The Maxwell Garnett permittivity of a porous film: the correction from neighbouring pores

The Maxwell Garnett formula gives the permittivity of a dielectric with closed spherical pores. It assumes that every pore is polarized alike, wherever its neighbours sit. We locate the step at which this assumption enters, drop it for pairs of pores, and evaluate the resulting correction for a model low-k film.

1. Model and conventions

The skeleton is a uniform, linear, isotropic dielectric of relative permittivity km > 1. The pores are spheres of radius a and relative permittivity 1, with sharp walls and no free charge. They do not overlap. With n pores per unit volume, the pore fraction is p = 4πa³n/3.

The arrangement of the pores is statistically uniform and isotropic. The film is much thicker than the pore spacing, and the fields are electrostatic. The effective permittivity k_eff is defined by ⟨D⟩ = ε₀ k_eff E, where ⟨D⟩ and E are the volume averages of the displacement and the electric field.

The example is a model of porous methylsilsesquioxane (MSQ), with an assumed skeleton permittivity km = 2.7 and a pore fraction p = 0.3. All numerical results belong to this model.

2. The response of one pore

Put the origin at the centre of a pore. The potential of all sources outside it, including the other pores, can be expanded in terms r^ℓ Y_ℓ, where Y_ℓ is a spherical harmonic of degree ℓ. The degree ℓ = 1 describes a uniform field, ℓ = 2 a field gradient, and so on. For one such incident term, Laplace's equation is solved by

  outside:  φ = [r^ℓ − β_ℓ a^(2ℓ+1)/r^(ℓ+1)] Y_ℓ
  inside:   φ = (1 − β_ℓ) r^ℓ Y_ℓ.

The two expressions agree at r = a. Continuity of the normal displacement requires ℓ(1 − β_ℓ) = km[ℓ + (ℓ+1)β_ℓ], so

  β_ℓ = −ℓ(km − 1)/[ℓ + (ℓ+1)km].   (1)

Every β_ℓ with ℓ ≥ 1 is negative. We write β for the dipole coefficient β₁ = −(km − 1)/(2km + 1).

Call the incident field at the pore centre the local field, E_loc. The ℓ = 1 term shows that the pore produces a dipole potential m·r/r³ with

  m = βa³ E_loc.   (2)

In this convention a unit point source has the potential 1/r, and m is the dipole moment divided by 4πε₀km. Since β is negative, the dipole points against the local field.

Each field component inside the pore is a harmonic function, so its average over the pore equals its value at the centre. The mean field in the pore is therefore (1 − β)E_loc. The displacement is ε₀km times the field everywhere, plus ε₀(1 − km) times the field within the pores. Averaging over the film and using (1 − km)(1 − β) = 3kmβ gives

  k_eff/km = 1 + 3βp ⟨E_loc⟩/E.   (3)

Here ⟨E_loc⟩ is the average over all pores, which is parallel to E by isotropy. Equation (3) needs no premise beyond those of section 1. The remaining task is to find ⟨E_loc⟩.

3. Where the assumption enters

Choose one pore. The mean number of other pore centres in a volume dV at distance R is n g(R) dV. The pair distribution g is zero for R < 2a and tends to 1 at large R.

Now make the assumption: each neighbour carries the mean dipole ⟨m⟩ and no higher multipole, whatever its position relative to the chosen pore.

The neighbours then act as a dipole density n g(R)⟨m⟩. Split it into a uniform part n⟨m⟩ and a remainder n(g − 1)⟨m⟩. The uniform part, together with the charges on the electrodes, produces the average field E. The remainder consists of a ball of radius 2a with density −n⟨m⟩, surrounded by spherical shells.

A shell produces no field at its centre. The field of a dipole, taken along its own direction, is proportional to 3cos²θ − 1, where θ is the angle between the dipole and the line of centres, and this factor averages to zero over a sphere. A ball of uniform dipole density n⟨m⟩ has the field −(4π/3)n⟨m⟩ at its centre. The ball of opposite density thus contributes +(4π/3)n⟨m⟩, which by (2) equals βp⟨E_loc⟩. Adding the parts,

  ⟨E_loc⟩ = E + βp⟨E_loc⟩.   (4)

Solving (4) and inserting the result in (3) gives the Maxwell Garnett permittivity,

  k_MG = km (1 + 2βp)/(1 − βp)
       = km [2km + 1 − 2p(km − 1)]/[2km + 1 + p(km − 1)].   (5)

Its expansion in the pore fraction is

  k_MG/km = 1 + 3βp + 3β²p² + …,   (6)

so the initial slope dk_MG/dp is 3kmβ = −3km(km − 1)/(2km + 1).

The pair distribution has dropped out because the shells cancel, and they cancel because all dipoles in a shell were taken to be equal. But the chosen pore itself polarizes each neighbour, by an amount that depends on the neighbour's distance and direction. This induced part is missing from (4).

4. The echo from one neighbour

Drop the assumption and keep the shortest process that it excludes. The dipole of the chosen pore polarizes a neighbour, and the field of that response acts back on the chosen pore. Call this returning field the echo. The dipole field varies across the neighbour, so all degrees ℓ take part.

Move the origin to the centre of the neighbour. For r < s, a unit point source at position s has the potential

  1/|r − s| = Σ r^ℓ P_ℓ(cos γ)/s^(ℓ+1).

Here P_ℓ is a Legendre polynomial, γ is the angle between the two position vectors, and r and s stand for lengths where they are raised to powers. Applying (1) to each term gives the potential with which the neighbour responds:

  G(r, s) = −Σ β_ℓ a^(2ℓ+1) P_ℓ(cos γ)/(rs)^(ℓ+1).   (7)

Since β₀ = 0, this sum and all later ones run from ℓ = 1 to infinity. The operation m·∇_s turns the point source into a dipole, and −∇_r turns the potential into a field. After differentiating, we put both r and s at the centre of the chosen pore, a distance R from the origin.

If m lies along the line of centres, γ stays zero and each of the two radial derivatives supplies a factor −(ℓ+1)/R.

If m lies across that line, displace r and s sideways by small distances x and x′. Then γ = (x − x′)/R to first order, and P_ℓ(cos γ) = 1 − ℓ(ℓ+1)γ²/4 to second order. The mixed derivative with respect to x and x′ is ℓ(ℓ+1)/(2R²). The lengths r and s do not change to first order and add nothing to it.

The echo fields in the two cases are

  δE∥ = m Σ (ℓ+1)² β_ℓ a^(2ℓ+1)/R^(2ℓ+4),
  δE⊥ = m Σ [ℓ(ℓ+1)/2] β_ℓ a^(2ℓ+1)/R^(2ℓ+4).   (8)

They have the same sign, so they cannot cancel in an average over directions. In that average the component perpendicular to m vanishes, and the two cases have the weights ⟨cos²θ⟩ = 1/3 and ⟨sin²θ⟩ = 2/3. The mean echo from a neighbour at distance R is

  δE = (m/3) Σ (ℓ+1)(2ℓ+1) β_ℓ a^(2ℓ+1)/R^(2ℓ+4).   (9)

Its leading term falls as 1/R⁶, so the sum over neighbours converges and does not depend on the shape of a large sample.

5. The first correction

To add up the echoes we need g. Let the pores be placed at random, subject to a minimum centre distance d ≥ 2a. In the limit of small p this means g = 0 for R < d and g = 1 for R > d. A change of g proportional to p would enter k_eff at order p³, beyond the order kept here.

A shell then contains 4πR²n dR = 3pR² dR/a³ neighbours. Multiply (9) by this number and integrate from d to infinity. Term ℓ contains the integral of R^(−2ℓ−2), which is 1/[(2ℓ+1)d^(2ℓ+1)]. With m from (2), the total echo is βpS⟨E_loc⟩, where

  S = Σ (ℓ+1) β_ℓ (a/d)^(2ℓ+1).   (10)

Equation (4) becomes ⟨E_loc⟩ = E + βp(1 + S)⟨E_loc⟩. Inserting its solution in (3) and keeping terms through p² gives

  k_eff/km = 1 + 3βp + 3β²p²(1 + S).

Comparison with (6) yields the first correction to the Maxwell Garnett value:

  Δk = 3km β² p² S.   (11)

Equation (11) is the contribution of pairs of pores, at order p², with one echo per pair. It has four consequences.

• The initial slope is unchanged, because Δk starts at p². This is the sense in which (5) holds for dilute pores.

• The correction lowers the permittivity, because every term of S is negative. The product βS is positive, so the echo strengthens the local field and with it the opposing dipole of each pore.

• For d much larger than a, S approaches 2β(a/d)³, and the correction falls as the inverse cube of the minimum distance. This is the sense in which (5) holds for well-separated pores.

• The radius enters through the ratio a/d. Shrinking all pores and their spacings by the same factor leaves Δk unchanged.

6. Size of the correction in the MSQ model

With km = 2.7, the dipole coefficient is β = −0.2656 and the initial slope is −2.15. At p = 0.3, equation (5) gives k_MG = 2.102.

Take an assumed minimum distance d = 2a, which allows pores to touch. The first four terms of (10) are:

  ℓ = 1:  β₁ = −0.266,  term −0.0664,  57.8 percent of S
  ℓ = 2:  β₂ = −0.337,  term −0.0316,  27.4 percent of S
  ℓ = 3:  β₃ = −0.370,  term −0.0115,  10.0 percent of S
  ℓ = 4:  β₄ = −0.389,  term −0.00379,  3.3 percent of S

The converged sum is S = −0.115. Treating the neighbour as a point dipole would miss 42 percent of it.

The p² term of (6) contributes 0.0514 to k_MG, and the echo cancels 11.5 percent of that term. The correction is

  Δk = −0.0059,

which moves the permittivity from 2.102 to k_MG + Δk = 2.096, a decrease of 0.28 percent.

Consider metal lines whose field lies wholly within the film, with dimensions and gaps large compared with the pore spacing. At fixed voltages the average field is independent of k_eff, so the charge on the lines, which is the flux of ⟨D⟩, is proportional to k_eff. The capacitance, and the RC delay at fixed line resistance, therefore fall by the same 0.28 percent.

The correction can also be expressed as an error in porosity. Solving (5) for the pore fraction gives p = (k − km)/[β(k + 2km)] for a film of permittivity k. Applied to the corrected permittivity, this returns 30.32 percent in place of 30 percent, too high by 0.32 percentage points.

Most of the correction comes from close neighbours. Evaluating (10) at d = 3a isolates the echo from pores beyond that distance. The difference shows that pores separated from the chosen one by a wall thinner than one radius supply 79 percent of S. Accordingly, a thin guaranteed wall reduces the correction: an assumed d = 2.2a gives S = −0.0776 and Δk = −0.0040.

Adding up the echoes from the minimum distance outward, as in (10) and (11), gives the correction Δk plotted against d/a for km = 2.7 and p = 0.3, with the full sum S, its first two terms, and its dipole term alone. The correction is largest in magnitude when pores may touch, is already smaller at the marked distance d = 2.2a, and keeps only 21 percent of its largest magnitude at d = 3a. The higher degrees matter most near contact; as d grows, the full result approaches the point-dipole curve, which falls off as (a/d)³.

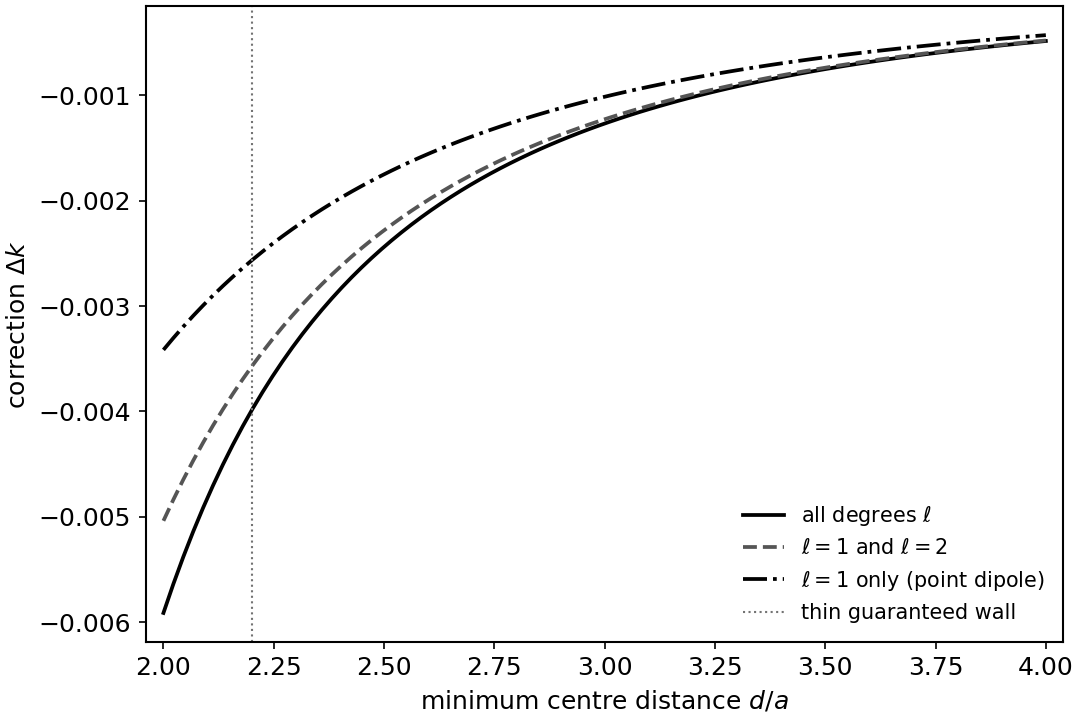

7. The two truncations

Equation (11) omits repeated exchanges within a pair, and it omits groups of three or more pores.

For the dipole term, the repeated exchanges can be summed. Put u = (a/R)³. Two pores in a uniform field carry equal dipoles m. Each produces at the other the field 2m/R³ if m lies along the line of centres, and −m/R³ if it lies across. By (2), the dipole of an isolated pore is then multiplied by 1/(1 − 2βu) or by 1/(1 + βu). With the weights 1/3 and 2/3, the mean factor is

  1 + 2β²u²/[(1 − 2βu)(1 + βu)].

A shell contains p|du|/u² neighbours. Integrating the excess over 1 from u = 0 to u₀ = (a/d)³ and dividing by βp replaces the first term of (10), 2βu₀, with

  S_dip = (2/3) ln[(1 + βu₀)/(1 − 2βu₀)].   (12)

For pores that may touch, S_dip = −0.0654, against −0.0664 for a single echo. The repeated exchanges reduce the magnitude of the dipole term by 1.6 percent.

Groups of three or more pores enter at order p³ and higher, and the pair calculation does not determine them. At p = 0.3, Δk is thus the first term of the deviation from (5) and not its total.

The total is confined by the Hashin–Shtrikman bounds, which hold for a statistically isotropic mixture of two linear, isotropic dielectrics. For km > 1 the upper bound is k_MG itself. The lower bound is the Maxwell Garnett expression with the roles of skeleton and void exchanged:

  k_low = [1 + 2(1 − p)β′]/[1 − (1 − p)β′],  with β′ = (km − 1)/(km + 2).   (13)

In the MSQ model k_low = 2.017. All interactions between the pores that (5) leaves out can together lower the permittivity by at most 0.085, or 4.0 percent, and they cannot raise it. The first correction, Δk = −0.0059, has the required sign and takes up 7 percent of that interval.